## Second-order translational sum rule

**Statement.** Let $V=\sum_{\kappa\mathbf R}v_\kappa(\mathbf r-\boldsymbol\tau_\kappa-\mathbf R)$ with rigid, short-range ionic potentials, and let $\varepsilon_{n\mathbf k}$ be nondegenerate. Let $h^{\kappa\alpha}_{mn}(\mathbf q)$ be the matrix element, from $n\mathbf k$ to $m\mathbf k+\mathbf q$, of the change in $V$ per unit displacement of sublattice $\kappa$ along $\alpha$ with cell phases $e^{i\mathbf q\cdot\mathbf R}$. Define

$$F_{\kappa\alpha,\kappa'\beta}(\mathbf q)=\mathrm{Re}\sum_m\frac{h^{\kappa\alpha}_{mn}(\mathbf q)^*\,h^{\kappa'\beta}_{mn}(\mathbf q)}{\varepsilon_{n\mathbf k}-\varepsilon_{m\mathbf k+\mathbf q}},$$

with $m\neq n$ at $\mathbf q=0$. Then the Debye-Waller vertex is

$$D^\kappa_{\alpha\beta}=\langle n\mathbf k|\partial^2V/\partial\tau_{\kappa\alpha}\partial\tau_{\kappa\beta}|n\mathbf k\rangle=-2\sum_{\kappa'}F_{\kappa\alpha,\kappa'\beta}(0).$$

**Model.** A chain of period $a$ has Ga at $0$ and N at $a/2$, with masses 69.723 and 14.007 amu. Assumed parameters are $a=$ 5 Å, equal nearest-neighbour springs $K=$ 10 eV/Å², and Gaussian wells $-U_\kappa e^{-x^2/2w^2}$ with $w=$ 0.5 Å, $U_{\rm Ga}=$ 5 eV and $U_{\rm N}=$ 10 eV. The electron has its free mass. The level is the lowest one at $k=0$; the phonons have $q=\pi/a$. There the forces from the two neighbours cancel, so each sublattice vibrates alone, with $\omega_\kappa=\sqrt{2K/M_\kappa}$.

### Wrong attempt

*This argument is wrong.* For a displacement $\pm u$ alternating from cell to cell on sublattice $\kappa$, the level shift is $u^2[F_{\kappa\kappa}(q)+\tfrac12D^\kappa]$. Insert

$$D^\kappa=-2\sum_{\kappa'}F_{\kappa\kappa'}(q).$$

What remains is $-u^2F_{\rm Ga,N}(q)$. Under inversion about a Ga atom the level is even, the Ga pattern odd and the N pattern even, so $F_{\rm Ga,N}(q)=0$. Neither mode shifts the level.

### Symptom

Diagonalise the doubled cell in plane waves of wavenumber up to 20.0$\pi/a$. Displacing the Ga atoms alternately by ±0.005 Å changes the level by −0.0195 meV, whereas the attempt gives zero at order $u^2$.

The level falls below the attempt's zero line for either sign of $u$, and at equal amplitude it falls further when the N atoms move than when the Ga atoms do. The curves show the level shift from diagonalising the doubled cell with one sublattice displaced alternately by $\pm u$ and the other at rest. The period is fixed at $a=$ 5 Å, the well width at $w=$ 0.5 Å, and the depths at $U_{\rm Ga}=$ 5 eV and $U_{\rm N}=$ 10 eV.

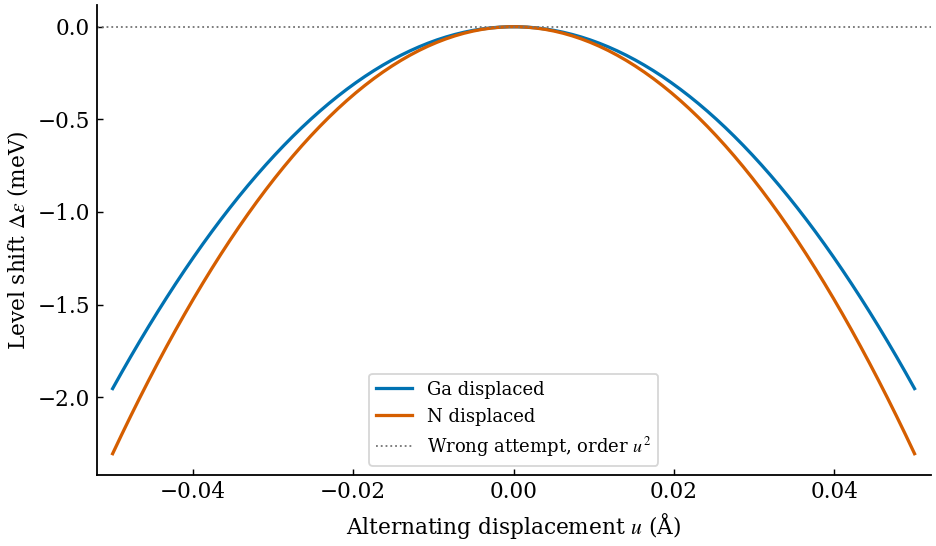

### Faulty line

The fault is the inserted $D^\kappa$: it uses $h(q)$ instead of $h(0)$. The second derivative acts twice on the same ion, where the phases multiply to $e^{iqR}e^{-iqR}=1$. Hence $D^\kappa$ does not depend on $q$.

### Mended derivation

Displace each sublattice equally in all cells. A common translation leaves $\partial\varepsilon_{n\mathbf k}/\partial\tau_{\kappa\alpha}$ unchanged, so second-order perturbation theory gives

$$0=\sum_{\kappa'}\frac{\partial^2\varepsilon_{n\mathbf k}}{\partial\tau_{\kappa\alpha}\partial\tau_{\kappa'\beta}}=\sum_{\kappa'}\left[\langle n\mathbf k|\frac{\partial^2V}{\partial\tau_{\kappa\alpha}\partial\tau_{\kappa'\beta}}|n\mathbf k\rangle+2F_{\kappa\alpha,\kappa'\beta}(0)\right].$$

For rigid ions the terms in $\partial^2V$ with $\kappa'\neq\kappa$ vanish, which proves the statement. In the chain,

$$\Delta\varepsilon=u^2\Big[F_{\kappa\kappa}(q)-\sum_{\kappa'}F_{\kappa\kappa'}(0)\Big].$$

For acoustic $\mathbf q\to0$ all $\kappa$ move equally. The terms with $m\neq n$ then cancel the Debye-Waller term. The term $m=n$ has a numerator of order $q^2$, because a translation leaves $\varepsilon_{n\mathbf k}$ unchanged at first order. If the group velocity along $\mathbf q$ is nonzero, its denominator is of order $q$, and this term vanishes too.

### Size of the error

In the vibrational ground state of $N$ cells, $\langle u^2\rangle=\hbar/(2NM_\kappa\omega_\kappa)$. With static denominators, as above, the model gives:

| Moving sublattice | Correct $N\Delta\varepsilon$ (meV) | Wrong $N\Delta\varepsilon$ (meV) | Wrong minus correct (meV) |
|---|---|---|---|
| Ga | −0.676 | 0 | 0.676 |
| N | −1.78 | 0 | 1.78 |

The slip loses the whole shift of both modes. The unequal masses make $\langle u^2\rangle$ larger for N by a factor of 2.23.